# Löwdin's overlap and one-electron rules for non-orthogonal determinants

## Statement

**Premises and conventions.**

1. The variable $x$ collects the position and spin of one electron, and $\int dx$ is an integral over space and a sum over spin. The scalar product is $\langle u|v\rangle=\int u^*v\,dx$.
2. Two ordered lists of square-integrable spin orbitals are given, $a_1,\dots,a_N$ and $b_1,\dots,b_N$. They need not be normalised, orthogonal or linearly independent.
3. The determinants are
$$A=\frac{1}{\sqrt{N!}}\det[a_i(x_k)],\qquad B=\frac{1}{\sqrt{N!}}\det[b_j(x_k)],$$
abbreviated $|a_1\dots a_N|$ and $|b_1\dots b_N|$. The order of each list fixes the sign.
4. The one-electron operator is $\hat F=\sum_{k=1}^N\hat h(k)$, where the same linear operator $\hat h$ acts on each electron $k$. Every $\hat h b_j$ is square-integrable. The operator need not be Hermitian.

Define two $N\times N$ matrices $\mathbf S$ and $\mathbf h$, with rows belonging to $A$ and columns to $B$:

$$S_{ij}=\langle a_i|b_j\rangle,\qquad h_{ij}=\langle a_i|\hat h|b_j\rangle .$$

The cofactor $C_{ij}$ is $(-1)^{i+j}$ times the determinant left when row $i$ and column $j$ are deleted from $\mathbf S$. For $N=1$, $C_{11}=1$.

**Overlap rule.**

$$\langle A|B\rangle=\det\mathbf S. \tag{1}$$

In particular, $\langle A|A\rangle$ is the determinant of the matrix $\langle a_i|a_j\rangle$, so $A$ is normalised by dividing it by the square root of that determinant, provided this is not zero.

**One-electron rule.** For any $\mathbf S$, singular or not,

$$\langle A|\hat F|B\rangle=\sum_{i,j=1}^N h_{ij}\,C_{ij}. \tag{2}$$

If $\det\mathbf S\neq0$, this equals

$$\langle A|\hat F|B\rangle=\det\mathbf S\;\operatorname{tr}(\mathbf S^{-1}\mathbf h). \tag{3}$$

**Singular overlap.** If $\mathbf S$ has rank $N-1$, the overlap vanishes and the one-electron element reduces to a single term, given in Eq. (9). If the rank is $N-2$ or lower, both vanish.

## Proof

### Step 1. Expansion into products

The Leibniz formula writes each determinant as a sum over the $N!$ permutations of $1,\dots,N$:

$$A=\frac{1}{\sqrt{N!}}\sum_P\operatorname{sgn}P\prod_{k}a_{P(k)}(x_k),\qquad B=\frac{1}{\sqrt{N!}}\sum_Q\operatorname{sgn}Q\prod_{k}b_{Q(k)}(x_k). \tag{4}$$

The sums are finite and can be integrated term by term. By premises 2 and 4 and the Cauchy–Schwarz inequality, each function $a_i^*b_j$ and $a_i^*\hat hb_j$ is absolutely integrable. Fubini's theorem then factors the $N$-electron integral of each term into $N$ one-electron integrals.

### Step 2. The overlap

In the term labelled by $P$ and $Q$, integration over $x_k$ gives $S_{P(k)Q(k)}$. Hence

$$\langle A|B\rangle=\frac1{N!}\sum_{P,Q}\operatorname{sgn}P\,\operatorname{sgn}Q\prod_k S_{P(k)Q(k)} .$$

The factors are numbers and can be reordered by their row index $i=P(k)$. The column index is then $Q(k)=T(i)$, where $T=QP^{-1}$. The sign of a permutation is multiplicative and equals that of its inverse, so $\operatorname{sgn}T=\operatorname{sgn}P\,\operatorname{sgn}Q$. For fixed $P$, the permutation $T$ runs once through all permutations as $Q$ does. Therefore

$$\langle A|B\rangle=\frac1{N!}\sum_P\left[\sum_T\operatorname{sgn}T\prod_iS_{i\,T(i)}\right].$$

The bracket is the Leibniz formula for $\det\mathbf S$ and does not depend on $P$. The sum over $P$ supplies a factor $N!$ that cancels the prefactor, which proves Eq. (1).

### Step 3. The one-electron element

The operator $\hat h(k)$ acts on the factor that contains $x_k$. Integration over $x_k$ thus gives $h_{P(k)Q(k)}$, while every other electron gives an overlap as before:

$$\langle A|\hat F|B\rangle=\frac1{N!}\sum_{P,Q}\operatorname{sgn}P\,\operatorname{sgn}Q\sum_k h_{P(k)Q(k)}\prod_{l\ne k}S_{P(l)Q(l)} .$$

Substitute $i=P(k)$, $m=P(l)$ and $T=QP^{-1}$. As $k$ runs over all electrons, $i$ runs over all rows. The summand again loses its dependence on $P$, and the factor $N!$ cancels:

$$\langle A|\hat F|B\rangle=\sum_i\left[\sum_T\operatorname{sgn}T\;h_{i\,T(i)}\prod_{m\ne i}S_{m\,T(m)}\right]=\sum_i\det\mathbf S^{[i]}. \tag{5}$$

Here $\mathbf S^{[i]}$ is $\mathbf S$ with its $i$th row replaced by the $i$th row of $\mathbf h$.

Expand $\det\mathbf S^{[i]}$ along row $i$ by Laplace's theorem. The cofactors of that row are formed after deleting it, and all remaining rows are those of $\mathbf S$. These cofactors are therefore the $C_{ij}$, and

$$\det\mathbf S^{[i]}=\sum_jh_{ij}C_{ij}.$$

Summation over $i$ proves Eq. (2). No division has occurred, so the result holds for singular $\mathbf S$ too.

A determinant is linear in each row, so the last sum in Eq. (5) is also the coefficient of $\lambda$ in $\det(\mathbf S+\lambda\mathbf h)$. This gives the equivalent form

$$\langle A|\hat F|B\rangle=\left.\frac{d}{d\lambda}\det(\mathbf S+\lambda\mathbf h)\right|_{\lambda=0}. \tag{6}$$

### Step 4. The trace form

The sum $\sum_jS_{mj}C_{ij}$ is the Laplace expansion of $\mathbf S$ with row $i$ replaced by row $m$. For $m=i$ it equals $\det\mathbf S$. For $m\ne i$ the matrix has two equal rows and the sum is zero. With $\mathbf C$ the matrix of cofactors,

$$\mathbf S\,\mathbf C^{\mathsf T}=(\det\mathbf S)\,\mathbf 1. \tag{7}$$

If $\det\mathbf S\ne0$, it follows that $C_{ij}=\det\mathbf S\,(\mathbf S^{-1})_{ji}$, with the indices transposed. Insertion in Eq. (2) gives

$$\langle A|\hat F|B\rangle=\det\mathbf S\sum_{j}\sum_i(\mathbf S^{-1})_{ji}h_{ij}=\det\mathbf S\;\operatorname{tr}(\mathbf S^{-1}\mathbf h),$$

which is Eq. (3).

When $\hat h$ is the identity, $\mathbf h=\mathbf S$, and Eqs. (2) and (7) give $N\det\mathbf S$. This agrees with Eq. (1), since $\hat F$ is then multiplication by $N$.

### Step 5. Dependence on the rank

Every square matrix has a singular value decomposition,

$$\mathbf S=\mathbf U\operatorname{diag}(\sigma_1,\dots,\sigma_N)\,\mathbf V^\dagger,\qquad\sigma_1\ge\dots\ge\sigma_N\ge0,$$

with $\mathbf U$ and $\mathbf V$ unitary. The rank is the number of non-zero $\sigma_k$. Define the paired orbitals

$$a'_k=\sum_ia_iU_{ik},\qquad b'_k=\sum_jb_jV_{jk}.$$

Their overlap matrix $\mathbf U^\dagger\mathbf S\mathbf V$ is diagonal with entries $\sigma_k$, and their operator matrix is $\mathbf h'=\mathbf U^\dagger\mathbf h\mathbf V$. The off-diagonal cofactors of a diagonal matrix vanish, and its $k$th diagonal cofactor is $\prod_{l\ne k}\sigma_l$.

By the product theorem for determinants, the primed orbitals give $A'=A\det\mathbf U$ and $B'=B\det\mathbf V$. Both factors have unit modulus, so $\langle A|\hat F|B\rangle=\eta\,\langle A'|\hat F|B'\rangle$ with the phase $\eta=\det\mathbf U\,(\det\mathbf V)^*$. Equation (2), applied to the primed orbitals, yields

$$\langle A|\hat F|B\rangle=\eta\sum_kh'_{kk}\prod_{l\ne k}\sigma_l. \tag{8}$$

At rank $N-1$, $\sigma_N=0$ and $\det\mathbf S=0$. Every term of Eq. (8) with $k\neq N$ contains $\sigma_N$ and drops out, leaving

$$\langle A|\hat F|B\rangle=\eta\,\langle a'_N|\hat h|b'_N\rangle\prod_{l<N}\sigma_l. \tag{9}$$

At rank $N-2$ or lower, at least two singular values vanish. Each product in Eq. (8) omits just one singular value, so every term is zero. This completes the proof.

### Corollary for orthonormal orbitals

Let each list consist of distinct members of one orthonormal set, with the shared orbitals placed first and in the same order. Then $\mathbf S$ is diagonal, with ones followed by zeros, and one may take $\mathbf U=\mathbf V=\mathbf 1$. Equation (8) gives $\sum_ih_{ii}$ for identical lists, $\langle a_N|\hat h|b_N\rangle$ for lists that differ in one orbital, and zero for lists that differ in two or more. These are the Slater–Condon rules for a one-electron operator.

## Numerical illustration: linear H₃

### Model and integrals

Atomic units are used, with lengths in bohr and energies in hartree. Three protons are fixed on a line at $\mathbf R_1,\mathbf R_2,\mathbf R_3$, with proton 2 in the middle and a neighbour distance $R$ of 1.76 bohr. The operator

$$\hat h=-\tfrac12\nabla^2-\sum_{n=1}^3\frac1{|\mathbf r-\mathbf R_n|}$$

makes $\hat F$ the kinetic energy plus the nuclear attraction of the three electrons.

Each proton carries one normalised Gaussian,

$$\chi_p=(2\gamma/\pi)^{3/4}e^{-\gamma|\mathbf r-\mathbf R_p|^2},$$

with an assumed exponent $\gamma$ of 0.4 bohr⁻². The numbers below belong to this model.

For two centres a distance $d$ apart with midpoint $\mathbf M$, completing the square gives

$$\chi_p\chi_q=s_{pq}\,(2\gamma/\pi)^{3/2}e^{-2\gamma|\mathbf r-\mathbf M|^2},\qquad s_{pq}=e^{-\gamma d^2/2}.$$

The product is the overlap $s_{pq}$ times a unit charge distribution of mean square radius $3/(4\gamma)$. Since

$$\nabla\chi_p\cdot\nabla\chi_q=4\gamma^2\left(|\mathbf r-\mathbf M|^2-d^2/4\right)\chi_p\chi_q,$$

the kinetic integral $\tfrac12\int\nabla\chi_p\cdot\nabla\chi_q\,d^3r$ equals $\tfrac12\gamma(3-\gamma d^2)s_{pq}$. By Gauss's law, the potential of the unit distribution at distance $D$ from its centre is

$$w(D)=\frac{\operatorname{erf}(\sqrt{2\gamma}\,D)}{D},\qquad w(0)=2\sqrt{2\gamma/\pi}.$$

The spatial integrals $f_{pq}=\langle\chi_p|\hat h|\chi_q\rangle$ are therefore

$$f_{pq}=s_{pq}\left[\tfrac12\gamma(3-\gamma d^2)-\sum_{n=1}^3w(|\mathbf M-\mathbf R_n|)\right].$$

They are symmetric in $p$ and $q$, and reflection through the middle proton gives $f_{23}=f_{12}$ and $s_{23}=s_{12}$. The values needed are:

- neighbour overlap $s=s_{12}$: 0.5382
- end-to-end overlap $t=s_{13}$: 0.0839
- $f_{11}$: -1.2468 hartree
- $f_{22}$: -1.5161 hartree
- $f_{12}$: -0.9124 hartree
- $f_{13}$: -0.2104 hartree

### Two covalent determinants

With orthonormal spin functions $\alpha$ and $\beta$, take

$$A=|\chi_1\alpha\;\;\chi_2\beta\;\;\chi_3\alpha|,\qquad B=|\chi_1\alpha\;\;\chi_2\alpha\;\;\chi_3\beta|,$$

which differ by an exchange of the spins on atoms 2 and 3. Because $\hat h$ does not act on spin, entries between opposite spins vanish in both matrices:

$$\mathbf S=\begin{pmatrix}1&s&0\\0&0&s\\t&s&0\end{pmatrix},\qquad\mathbf h=\begin{pmatrix}f_{11}&f_{12}&0\\0&0&f_{12}\\f_{13}&f_{12}&0\end{pmatrix}.$$

The cofactors of $\mathbf S$ are

$$\mathbf C=\begin{pmatrix}-s^2&st&0\\0&0&-s(1-t)\\s^2&-s&0\end{pmatrix}.$$

Equations (1) and (2) give

$$\langle A|B\rangle=-s^2(1-t),\qquad\langle A|\hat F|B\rangle=s^2(f_{13}-f_{11})-2s(1-t)f_{12}.$$

The overlap is -0.2654 and the one-electron element is 1.1999 hartree. Both expressions vanish at $s=0$, as the corollary requires of orthonormal determinants that differ in two spin orbitals.

For the trace form, Eq. (7) gives $\mathbf S^{-1}=\mathbf C^{\mathsf T}/\det\mathbf S$, and

$$\operatorname{tr}(\mathbf S^{-1}\mathbf h)=\frac{f_{11}-f_{13}}{1-t}+\frac{2f_{12}}{s}.$$

This trace is -4.5218 hartree. Multiplication by $\det\mathbf S$ returns 1.1999 hartree, in agreement with the cofactor sum.

Equation (1) also gives $\langle A|A\rangle=1-t^2$ and $\langle B|B\rangle=1-s^2$. Between the normalised determinants, the overlap is thus -0.3160 and the one-electron element is 1.4287 hartree.

How far apart must the protons be before the Slater–Condon rules become a good approximation? The plot shows the overlap and the one-electron element between the normalised determinants as functions of $R$, with $\gamma$ held at 0.4 bohr⁻². Both are far from the Slater–Condon value of zero at $R$ = 1.76 bohr, and they approach it only when $R$ is well beyond $\gamma^{-1/2}$ = 1.6 bohr, where their common factor $s^2=e^{-\gamma R^2}$ becomes small.

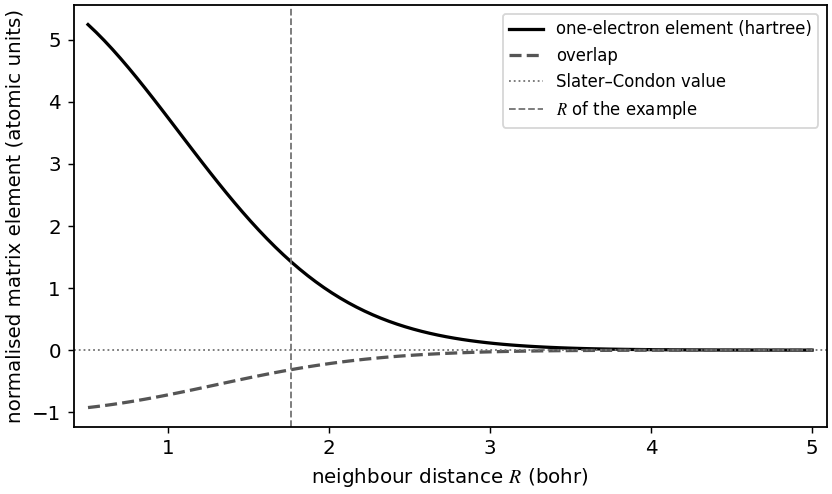

To make the overlap matrix singular, replace $\chi_3$ in $B$ by $\chi_3-s\chi_2$, which is orthogonal to $\chi_2$, and call the resulting determinant $\tilde B$. The second row of $\mathbf S$ becomes zero, and $h_{23}$ becomes $f_{12}-sf_{22}$. The cofactors of the first and third rows now vanish, because their minors contain the zero row. The cofactor $C_{23}=-s(1-t)$ is unchanged and non-zero, so the rank is 2.

The inverse in Eq. (3) no longer exists, while Eqs. (1) and (2) give

$$\langle A|\tilde B\rangle=0,\qquad\langle A|\hat F|\tilde B\rangle=-s(1-t)(f_{12}-sf_{22}).$$

With the prefactor of premise 3, the orthogonal determinants $A$ and $\tilde B$ are coupled by a one-electron element of 0.0475 hartree.